# Critical anisotropy for unwinding a multiferroic spin cycloid

**The statement under comment.** A planar spin texture $\theta(x)$ has the energy density

$$f=A\,\theta'^2-D\,\theta'+K\sin^2\theta ,\qquad A,D,K>0,\quad \theta'=\frac{d\theta}{dx}.$$

The cycloid gives way to the uniform state at

$$K_c=\frac{\pi^2D^2}{16A}=\frac{\pi^4A}{L_0^2},$$

where $L_0$ is the period of the cycloid at zero anisotropy. Each comment below takes up one phrase of this statement or of its proof.

## Comment 1. "A planar spin texture"

The premises are these. The Néel vector $\mathbf n$ is a classical unit vector that varies along $x$ alone and stays in the plane of $x$ and the polarization axis $z$:

$$\mathbf n=(\sin\theta,\,0,\,\cos\theta).$$

There is no applied magnetic field and no thermal fluctuation. The coefficients do not depend on $x$, and $\theta$ is continuous with a piecewise continuous derivative. The sample is long, so states are ranked by their mean energy density as its length $\Lambda$ goes to infinity.

The three terms follow from $\mathbf n$. Exchange gives

$$A\,|\partial_x\mathbf n|^2=A(\cos^2\theta+\sin^2\theta)\theta'^2=A\theta'^2 .$$

The inhomogeneous magnetoelectric coupling is taken as

$$-D\,(n_z\partial_xn_x-n_x\partial_xn_z)=-D(\cos^2\theta+\sin^2\theta)\theta'=-D\theta' .$$

The anisotropy is $Kn_x^2=K\sin^2\theta$. With $K>0$ it favours $\theta=0$ and $\theta=\pi$, which are the two uniform states along $z$, both with $f=0$. The choice $D>0$ costs no generality, because $x\to-x$ reverses the sign of the linear term.

The units are J/m for $A$, J/m² for $D$ and J/m³ for $K$. Energies of whole textures are per unit area normal to $x$.

## Comment 2. "The period at zero anisotropy"

For $K=0$, complete the square:

$$f=A\left(\theta'-\frac{D}{2A}\right)^2-\frac{D^2}{4A}.$$

The minimum is uniform rotation at the rate

$$q_0=\frac{D}{2A}.$$

A full period is a turn of $\mathbf n$ by $2\pi$, so

$$L_0=\frac{2\pi}{q_0}=\frac{4\pi A}{D},\qquad D=\frac{4\pi A}{L_0}.$$

The anisotropy energy repeats already after a turn by $\pi$. The calculation below therefore works with half-turns, and a full period is two of them.

## Comment 3. "The linear term drops out of the field equation"

The linear term integrates to a boundary term:

$$-\int_0^\Lambda D\theta'\,dx=-D\,[\theta(\Lambda)-\theta(0)] .$$

It is unchanged by any variation that keeps the end values fixed. The Euler–Lagrange equation is then

$$A\theta''=K\sin\theta\cos\theta .$$

Although $D$ is absent here, it enters the energy through the net rotation. Two consequences follow.

First, consider a texture that starts and ends at $\theta=0$. Its energy is $\int(A\theta'^2+K\sin^2\theta)\,dx\ge0$, for any $K>0$ and any amplitude in between. A disturbance without net rotation therefore never lowers the energy of the uniform state. The threshold $K_c$ cannot be found by looking for a soft mode of that state; it comes from comparing textures with different net rotation.

Second, the field equation has a first integral. Multiply it by $2\theta'$ and use

$$\frac{d}{dx}(A\theta'^2)=2\theta'\,A\theta'',\qquad \frac{d}{dx}(K\sin^2\theta)=2\theta'\,K\sin\theta\cos\theta .$$

The result is

$$A\theta'^2=K\sin^2\theta+C$$

with a constant $C$. For $C>0$ the right side never vanishes, so $\theta'$ keeps its sign and the texture rotates for ever. The positive sign of $\theta'$ is the one that gains energy from $D$.

## Comment 4. "The energy of the distorted cycloid"

For $C>0$ define two integrals over a half-turn:

$$\ell(C)=\int_0^\pi\frac{d\theta}{\theta'}=\int_0^\pi\sqrt{\frac{A}{K\sin^2\theta+C}}\;d\theta,$$

$$S(C)=2\int_0^\pi A\theta'\,d\theta=\int_0^\pi2\sqrt{A(K\sin^2\theta+C)}\;d\theta .$$

The first is the length of a half-turn. To obtain its energy, replace $K\sin^2\theta$ by $A\theta'^2-C$:

$$2\int_0^{\ell}A\theta'^2\,dx-\int_0^{\ell}\left(C+D\theta'\right)dx=S(C)-C\,\ell(C)-\pi D .$$

Here $\theta'^2dx=\theta'd\theta$ was used in the first term. Division by $\ell$ gives the mean energy density of the rotating solution:

$$\bar f(C)=-C+\frac{S(C)-\pi D}{\ell(C)} .$$

If some $C_*>0$ satisfies $S(C_*)=\pi D$, the corresponding cycloid has $\bar f=-C_*<0$ and lies below the uniform state. It remains to show that no other texture lies lower, and to find when $C_*$ exists.

## Comment 5. "No other texture does better"

This step needs a lower bound that holds for every allowed $\theta(x)$, whether or not it solves the field equation. Take any $C\ge0$ with $S(C)\ge\pi D$. For non-negative $a$ and $b$, $a+b\ge2\sqrt{ab}$. With $a=A\theta'^2$ and $b=K\sin^2\theta+C$,

$$f+C\;\ge\;2\sqrt{A(K\sin^2\theta+C)}\;|\theta'|-D\theta' .$$

Integrate from $0$ to $\Lambda$ and write $\Delta=\theta(\Lambda)-\theta(0)$.

*Case $\Delta\ge0$.* Since $|\theta'|\ge\theta'$, the right side integrates to at least

$$\int_{\theta(0)}^{\theta(\Lambda)}\left[2\sqrt{A(K\sin^2u+C)}-D\right]du .$$

Split $\Delta$ into $n$ whole half-turns and a remainder shorter than $\pi$. The integrand has period $\pi$, so each whole half-turn contributes $S(C)-\pi D\ge0$. In the remainder the integrand is at least $-D$, which contributes at least $-\pi D$.

*Case $\Delta<0$.* The square-root term is non-negative, and the linear term gives $-D\Delta>0$.

In both cases

$$\frac1\Lambda\int_0^\Lambda f\,dx\;\ge\;-C-\frac{\pi D}{\Lambda}.$$

As $\Lambda\to\infty$, the mean energy density cannot fall below $-C$. The ends of the sample enter through the last term, which vanishes in this limit.

## Comment 6. "Gives way at $K_c$"

The function $S(C)$ is continuous, strictly increasing and unbounded, because its integrand is. Its smallest value is

$$S(0)=2\sqrt{AK}\int_0^\pi\sin\theta\,d\theta=4\sqrt{AK}.$$

There are two possibilities.

* If $4\sqrt{AK}<\pi D$, there is exactly one $C_*>0$ with $S(C_*)=\pi D$. Comment 4 gives a cycloid with mean energy density $-C_*$. Comment 5, used with $C=C_*$, shows that no texture has a lower one. The ground state is the cycloid.
* If $4\sqrt{AK}\ge\pi D$, comment 5 can be used with $C=0$. No texture has a negative mean energy density, and the uniform state attains the value zero.

The border is $4\sqrt{AK_c}=\pi D$. Squaring gives $16AK_c=\pi^2D^2$, hence

$$K_c=\frac{\pi^2D^2}{16A}.$$

Insert $D=4\pi A/L_0$ from comment 2:

$$K_c=\frac{\pi^2}{16A}\,\frac{16\pi^2A^2}{L_0^2}=\frac{\pi^4A}{L_0^2}.$$

Two powers of $\pi$ come from the wall condition and two from the conversion of $D$ into a period.

## Comment 7. "A domain wall costs nothing at $K_c$"

The quantity $4\sqrt{AK}-\pi D$ is the energy of a single wall. Set $C=0$ in the first integral and take $0<\theta<\pi$:

$$\theta'=\frac{\sin\theta}{\delta},\qquad\delta=\sqrt{A/K},\qquad\theta=2\arctan e^{x/\delta}.$$

This profile joins the uniform state $\theta=0$ to the uniform state $\theta=\pi$. Its two positive energy terms are equal at each point, so they add up to $\int_0^\pi2\sqrt{AK}\sin\theta\,d\theta=4\sqrt{AK}$. The linear term adds $-\pi D$:

$$\sigma=4\sqrt{AK}-\pi D .$$

Above $K_c$ a wall of this sense of rotation costs energy. Below $K_c$ it releases energy, and a long uniform sample can lower its energy by taking in walls. At $K_c$ the width parameter is

$$\delta_c=\sqrt{\frac{A}{K_c}}=\frac{L_0}{\pi^2}.$$

A wall of the opposite sense has $\theta'<0$ and costs $4\sqrt{AK}+\pi D$, which is positive for every $K>0$.

## Comment 8. "Why the average of $\sin^2\theta$ gives another number"

A shorter argument keeps the cycloid harmonic, $\theta=qx$, and replaces $\sin^2\theta$ by its average $1/2$. The mean energy density is then $Aq^2-Dq+K/2$. Its minimum over $q$ is at $q=q_0$:

$$\bar f_{\rm h}=\frac K2-\frac{D^2}{4A}.$$

This vanishes at

$$K_{\rm h}=\frac{D^2}{2A} ,$$

which is the fraction $8/\pi^2=$ 0.811 of $K_c$. The harmonic texture is one trial state among those covered by comment 5, so its energy is an upper bound on that of the ground state. For $K_{\rm h}<K<K_c$ the harmonic cycloid lies above the uniform state while the distorted cycloid lies below it. The distortion makes the difference: the rotation is slow near $\theta=0$ and $\pi$, where the anisotropy energy is low, and fast near $\theta=\pi/2$, where it is high.

## Comment 9. "The period diverges"

To follow the cycloid up to the threshold, write the integrals of comment 4 in standard form. Put

$$m=\frac{K}{K+C},\qquad K\sin^2\theta+C=\frac Km\,(1-m\cos^2\theta).$$

The complete elliptic integrals, with parameter $m$, are

$$\mathcal K(m)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}},\qquad
\mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\;d\varphi .$$

The shift $\theta=\varphi+\pi/2$ turns $\cos^2\theta$ into $\sin^2\varphi$, and the integrand is even in $\varphi$. Therefore

$$\ell=2\sqrt{\frac{Am}{K}}\;\mathcal K(m),\qquad S=4\sqrt{\frac{AK}{m}}\;\mathcal E(m).$$

The condition $S=\pi D=4\sqrt{AK_c}$ becomes

$$\sqrt{\frac{K}{K_c}}=\frac{\sqrt m}{\mathcal E(m)} .$$

The full period is $L=2\ell=4\sqrt{Am/K}\,\mathcal K(m)$. The condition gives $\sqrt{m/K}=\mathcal E(m)/\sqrt{K_c}$, and comment 7 gives $\sqrt{A/K_c}=L_0/\pi^2$. Hence

$$\frac{L}{L_0}=\frac{4}{\pi^2}\,\mathcal K(m)\,\mathcal E(m).$$

For $m\to0$ both integrals tend to $\pi/2$ and $L\to L_0$, as comment 2 requires.

Now let $K$ approach $K_c$ from below. For any fixed $c>0$, $S(c)$ at $K=K_c$ exceeds $\pi D$. By continuity in $K$ it still does so for $K$ close enough to $K_c$, which forces $C_*<c$. Thus $C_*\to0$ and $m\to1$. There $\mathcal E\to1$ while $\mathcal K\to\infty$, so $L\to\infty$. The mean energy density $-C_*$ rises continuously to zero. The cycloid unwinds by moving its half-turns apart without limit.

## Comment 10. "With $K>0$"

Suppose that $K<0$ and that the texture remains in the same plane. Then

$$K\sin^2\theta=-|K|+|K|\cos^2\theta .$$

With $\phi=\theta-\pi/2$ one has $\cos^2\theta=\sin^2\phi$ and $\phi'=\theta'$. Apart from the constant $-|K|$, the problem is the old one with $|K|$ in place of $K$. The threshold within planar textures is $|K|=K_c$, and the uniform state now points along $\pm x$.

If exchange is written as $A'\theta'^2/2$, then $A=A'/2$ is to be inserted in both forms of $K_c$.

## Numerical illustration: a model of bulk BiFeO₃

Take a model of bulk BiFeO₃ that obeys the premises of comment 1. Its cycloid has the given period $L_0=$ 62 nm, which is assigned to zero anisotropy. The exchange stiffness is assumed to be $A=$ 3 × 10⁻¹² J/m. The results belong to this model.

The coupling that produces the given period is

$$D=\frac{4\pi A}{L_0},$$

or 6.08 × 10⁻⁴ J/m². The critical anisotropy is

$$K_c=\frac{\pi^4A}{L_0^2},$$

or 7.60 × 10⁴ J/m³. At this value the wall width parameter $\delta_c=L_0/\pi^2$ is 6.28 nm.

Now let strain, voltage or ionic control set the anisotropy to $K=rK_c$ with the chosen ratio $r=$ 0.9. The condition of comment 9 gives $m=$ 0.9711, and the period becomes 82.8 nm. The cycloid has the mean energy density −2040 J/m³, below the uniform state at zero. The harmonic cycloid of comment 8 would have 3400 J/m³, above the uniform state, and would wrongly suggest that the texture has already unwound. To reach the threshold, the control must raise $K$ by a further 7600 J/m³.

The distorted cycloid stays below the uniform state all the way to $K_c$, whereas the harmonic cycloid rises above it already at $K/K_c=$ 0.811. The mean energy densities of the three states are plotted against $K/K_c$, with $L_0=$ 62 nm and $A=$ 3 × 10⁻¹² J/m held fixed.

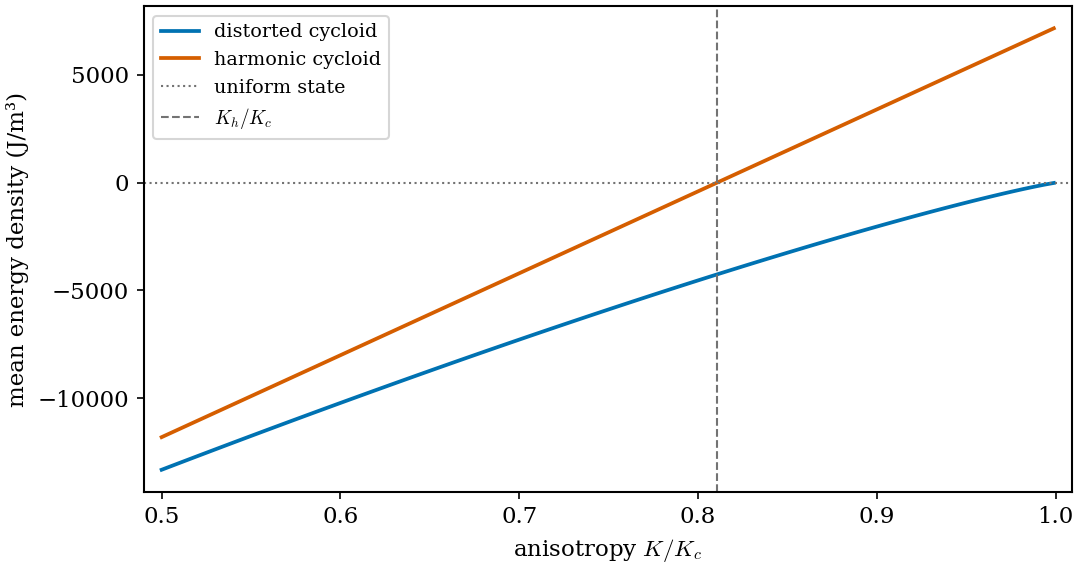

